## Which changes keep a trimethylaluminium–ethylene glycol film growing?

**Question.** A surface is exposed alternately to trimethylaluminium (precursor A, with $F_A=3$ methyl groups) and ethylene glycol (precursor B, with $F_B=2$ hydroxyl groups). Predict the sign and size of the change in deposited mass when, one at a time,

1. more glycol molecules bind at both ends;
2. trimethylaluminium forms more bonds on arrival;
3. the glycol is replaced by a triol;
4. the glycol pulse is cut short;
5. the starting surface carries half as many hydroxyl groups;
6. the steric cap on adsorption is lowered by a quarter.

### Comments on the balance

**On "bond".** The model admits one reaction,

$$\mathrm{Al{-}CH_3+HO{-}R\;\longrightarrow\;Al{-}O{-}R+CH_4},$$

where R is the rest of the alcohol or the substrate. Each bond removes one group of each kind and releases one methane molecule. An arriving molecule stays if it bonds to at least one group left by the preceding pulse. The purge removes all other molecules, so none are stored in the film. Bound molecules do not desorb, and their unused groups are offered to the next pulse. Any group which that pulse leaves unreacted is taken to be buried and reacts no further.

**On "on average".** The numbers $b_A$ and $b_B$ are the bonds formed in a pulse divided by the molecules bound in it, so $1\le b\le F$ for each precursor. We take $b<F$ and treat both averages as independent of coverage and cycle number. If a fraction $d$ of the bound glycol molecules reacts at both ends,

$$b_B=(1-d)+2d=1+d .$$

**On "full site consumption".** Let $n_k$ be the number of available hydroxyl groups per area after $k$ cycles. Consuming all of them takes $a_k=n_k/b_A$ molecules of A per area, which leave $(F_A-b_A)a_k$ methyl groups. Consuming these in turn takes

$$r=\frac{F_A-b_A}{b_B}$$

molecules of B per aluminium atom, and each leaves on average $F_B-b_B$ hydroxyl groups. Hence

$$n_{k+1}=g\,n_k,\qquad g=\frac{(F_A-b_A)(F_B-b_B)}{b_Ab_B}. \tag{1}$$

The site density follows $n_k=n_0g^k$. It declines exponentially for a gain $g<1$ and rises for $g>1$. With full consumption, steady growth, meaning the same nonzero deposit in every cycle, requires

$$(F_A-b_A)(F_B-b_B)=b_Ab_B. \tag{2}$$

**On reading the sign without multiplying.** The product $b_Ab_B$ cancels when the two sides of (2) are subtracted, which leaves

$$g-1=\frac{F_AF_B}{b_Ab_B}\,s,\qquad s=1-\frac{b_A}{F_A}-\frac{b_B}{F_B}. \tag{3}$$

The margin $s$ has the sign of $g-1$. The balance therefore says that the fractions of their groups which the two precursors spend on arrival add up to one. For the present pair $s=\tfrac12-\tfrac13b_A-\tfrac12d$. Since $b_A\ge1$, growth cannot be sustained with $d>\tfrac13$. Since $d\ge0$, it cannot be sustained with $b_A>\tfrac32$.

**On "steric cap".** We represent crowding by a largest number $a_c$ of A molecules per area that one pulse can bind. The B pulse still consumes every methyl group, and the starting surface has $0<a_0<a_c$, with $a_0=n_0/b_A$. The recurrence and its solution become

$$n_{k+1}=g\,b_Aa_k,\qquad a_k=\min\!\left(\frac{n_k}{b_A},\,a_c\right)=\min\left(a_0g^k,\,a_c\right). \tag{4}$$

For $g>1$ a capped cycle leaves $g\,b_Aa_c$ hydroxyl groups, more than the $b_Aa_c$ that the next pulse can use, so all later cycles are capped too. This plateau is steady although (2) fails, because consumption is no longer full: the A pulse uses the fraction $1/g$ of the sites. The number of hydroxyl groups buried per aluminium atom is

$$b_A(g-1)=F_Br-F_A. \tag{5}$$

By (5), the balance $g=1$ gives $r=\tfrac32$, the composition $\mathrm{Al_2(OCH_2CH_2O)_3}$, and $g>1$ gives $r>\tfrac32$.

**On "growth per cycle".** We measure growth as mass per area. Let $m_A$, $m_B$ and $m_L$ be the masses of A, B and methane. A complete cycle adds, per aluminium atom,

$$\mu=m_A-b_Am_L+r\,(m_B-b_Bm_L)=m_A-F_Am_L+r\,m_B, \tag{6}$$

where the second form uses $rb_B=F_A-b_A$. The mass after $N$ cycles is $M_N=\mu\sum_{k=0}^{N-1}a_k$. For $g<1$ the sum is geometric and bounded:

$$M_N=M_\infty\left(1-g^N\right),\qquad M_\infty=\frac{\mu a_0}{1-g}. \tag{7}$$

For $g=1$ it is $N\mu a_0$. For $g>1$ the first $K=\lceil\ln(a_c/a_0)/\ln g\rceil$ cycles lie below the cap, the brackets denoting rounding up. For $N\ge K$,

$$M_N=\Gamma\,(N-\Lambda),\qquad \Gamma=\mu a_c,\qquad \Lambda=K-\frac{a_0}{a_c}\,\frac{g^K-1}{g-1}. \tag{8}$$

Here $\Gamma$ is the plateau growth per cycle and $\Lambda$ is the nucleation lag in cycles.

**On the reference state.** We assume $b_A=$ 1.2, $d=$ 0.1, $n_0=$ 1 nm⁻² and $a_c=$ 2 nm⁻². All numerical results below belong to this model. The given masses are $m_A=$ 72.09 amu, $m_B=$ 62.07 amu and $m_L=$ 16.04 amu. They lead to $s=$ 0.050, $g=$ 1.23, $r=$ 1.64 and $\Gamma=$ 251 amu nm⁻² per cycle. The lag is 1.73 cycles, and a run of $N=$ 100 cycles deposits 2.47 × 10⁴ amu nm⁻². Each change below leaves the other parameters at their reference values.

### Comments on the six changes

**1. More glycol binds at both ends.**

*Reasoning.* A singly bound glycol takes one methyl group and returns one hydroxyl group. A doubly bound one takes two and returns none. Raising $d$ therefore lowers both the number of glycol molecules bound and the sites returned by each, so $g$ and $\mu$ both fall.

*Calculation.* Differentiating (1) and (6) gives

$$\frac{\partial\ln g}{\partial b_B}=-\frac{F_B}{b_B(F_B-b_B)},\qquad \frac{\partial\mu}{\partial b_B}=-\frac{r\,m_B}{b_B}.$$

At the reference state the first derivative is −2.02. Raising $d$ by 0.05 should then lower $\ln g$ by 0.101 to first order; equation (1) gives a fall of 0.102. The gain is still 1.11, and the plateau growth drops by 3.5 %.

By (3) the margin is used up when $d$ has risen by $F_Bs=$ 0.10. A rise of 0.2 passes this threshold and gives $g=$ 0.808. The deposit per cycle then shrinks by a factor $e$ every 4.68 cycles. The total mass approaches 476 amu nm⁻², as much as 1.9 plateau cycles of the reference state supply.

**2. Trimethylaluminium forms more bonds.**

*Reasoning.* Each molecule now uses more hydroxyl groups and keeps fewer methyl groups, so the gain falls. On the plateau the number of aluminium atoms is fixed by the cap, but each binds less glycol, so $\Gamma$ falls too. An added bond spends a third of this molecule's groups, against half of a glycol's. The margin should therefore be used up more slowly than in change 1.

*Calculation.* The derivatives are

$$\frac{\partial\ln g}{\partial b_A}=-\frac{F_A}{b_A(F_A-b_A)},\qquad \frac{\partial\mu}{\partial b_A}=-\frac{m_B}{b_B}.$$

The first is −1.39 at the reference state, smaller in magnitude than its counterpart for glycol. Raising $b_A$ by 0.05 gives $g=$ 1.15 and lowers $\Gamma$ by 2.2 %. The threshold lies at a rise of $F_As=$ 0.15. A rise of 0.2 gives $g=$ 0.935 and a limiting mass of 1260 amu nm⁻².

*A bound for changes 1 and 2.* While $g>1$, equation (5) keeps $r$ above $\tfrac32$. By (6), $\mu$ then stays above $m_A-3m_L+\tfrac32m_B=$ 117 amu, compared with the reference value of 126 amu. Whatever the combination of $b_A$ and $b_B$, the plateau can thus lose no more than 6.7 % before it ceases to exist. The approach to the threshold shows instead in $K$, which diverges as $\ln g\to0$.

**3. A triol replaces the glycol.**

*Reasoning.* At unchanged $b_B$, the same number of molecules binds to a given number of methyl groups, and each returns one more hydroxyl group. The gain rises and the cap is reached sooner. The plateau is limited by $a_c$, so the extra sites are buried there and bind no extra aluminium.

*Calculation.* Take $F_B=3$ and the given mass 92.09 amu of $\mathrm{C_3H_8O_3}$, and assume the same $b_B$ and $a_c$. The gain is multiplied by $(3-b_B)/(2-b_B)=$ 2.11. Since $r$ does not contain $F_B$, the rise of $\Gamma$ by 39 % comes from the larger molecular mass in (6). The buried hydroxyl groups per aluminium atom increase from 0.273 to 1.91.

The premise on $b_B$ decides the sign. The factor $(F_B-b_B)/b_B$ depends on the ratio $b_B/F_B$ alone, so a triol with $b_B=$ 1.65 has the same gain as the reference glycol. A triol with $b_B$ above $3(1-b_A/F_A)=$ 1.80 gives decline in spite of its third group.

**4. The glycol pulse is cut short.**

*Reasoning.* Let the pulse consume a fraction $\theta$ of the methyl groups at unchanged $b_B$, the rest being buried. Less glycol is bound and fewer sites are returned. The loss of sites recurs in every cycle, so it acts on the gain.

*Calculation.* Replace $r$ by $\theta r$ in the first form of (6), and $g$ by $\theta g$ in (4), (7) and (8). Growth is sustained if $\theta g\ge1$, which here means $\theta\ge$ 0.815. For $\theta=$ 0.9 the gain is 1.10, the plateau growth falls by 5.8 %, and the lag lengthens to 3.23 cycles. A pair that just satisfies (2) has no such reserve: any $\theta<1$ puts it into decline.

**5. The starting surface has half as many sites.**

*Reasoning.* Neither $g$ nor $\Gamma$ contains $n_0$. The starting surface cannot turn growth into decline, but the site density needs more cycles to reach the cap.

*Calculation.* Halving $a_0$ adds $\ln2/\ln g=$ 3.38 to the quantity that is rounded up to give $K$. The lag in (8) rises to 4.20 cycles. Once both surfaces have reached the plateau, their masses differ by the constant amount 620 amu nm⁻², and their ratio tends to one.

For $g\le1$ the cap is never reached and $M_N$ is proportional to $n_0$, so the ratio stays at one half. Area selectivity based on two different nonzero starting densities therefore fades for $g>1$, and persists with a bounded deposit for $g<1$. At $g=1$ it persists while the film grows without bound.

**6. The cap is lowered by a quarter.**

*Reasoning.* The cap does not enter (1), so it cannot move the threshold. It sets the height of the plateau, and a lower plateau is reached no later.

*Calculation.* The lowered cap still exceeds $a_0$, so (8) applies and $\Gamma$ falls by a quarter. The lag shortens to 0.926 cycles. The mass after 100 cycles falls by 24.4 %, less than a quarter because the cycles below both caps are unaffected.

### The responses side by side

The last two columns are ratios to the reference state, with $N=$ 100.

| Change | Gain per cycle | $K$ | $\Gamma/\Gamma_{\rm ref}$ | $M_N/M_{N,\rm ref}$ |
|---|---|---|---|---|
| Reference | 1.23 | 5 | 1 | 1 |
| $d$ up by 0.05 | 1.11 | 9 | 0.965 | 0.951 |
| $d$ up by 0.2 | 0.808 | cap not reached | no plateau | 0.0193 |
| $b_A$ up by 0.05 | 1.15 | 7 | 0.978 | 0.969 |
| $b_A$ up by 0.2 | 0.935 | cap not reached | no plateau | 0.0509 |
| Triol, same $b_B$ | 2.59 | 1 | 1.39 | 1.41 |
| $\theta=$ 0.9 | 1.10 | 9 | 0.942 | 0.928 |
| $n_0$ halved | 1.23 | 8 | 1 | 0.975 |
| $a_c$ lowered by a quarter | 1.23 | 3 | 3/4 | 0.756 |

By (8), a change that leaves the gain above one drives the mass ratio towards the constant $\Gamma/\Gamma_{\rm ref}$ as the run lengthens. By (7), a change that takes the gain below one drives it to zero as $1/N$.

The deposited mass $M_N$ is plotted against the number of cycles for the reference state and five single changes, with curves joining the values at whole $N$. For $g>1$ each curve becomes a straight line of slope $\Gamma$, which is steeper with the triol, shallower with the lowered cap, and only delayed when $n_0$ is halved. Raising $d$ or $b_A$ by 0.2 takes the gain below one, and the mass bends over towards its limit of 476 or 1260 amu nm⁻², respectively.

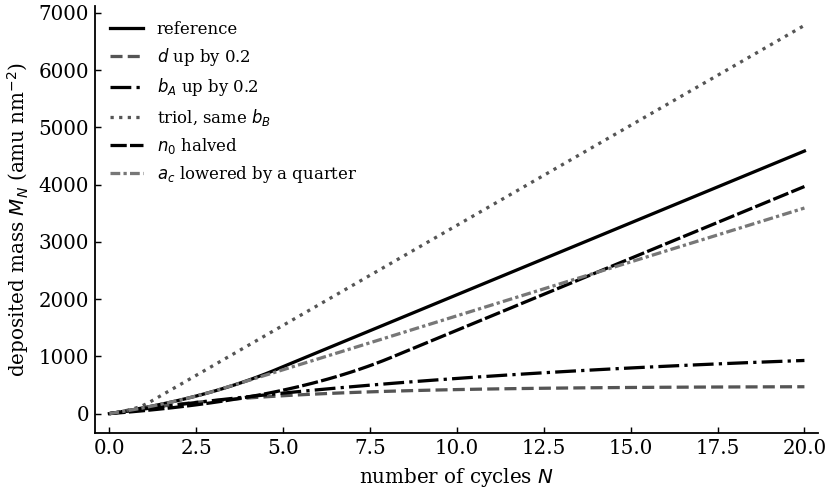

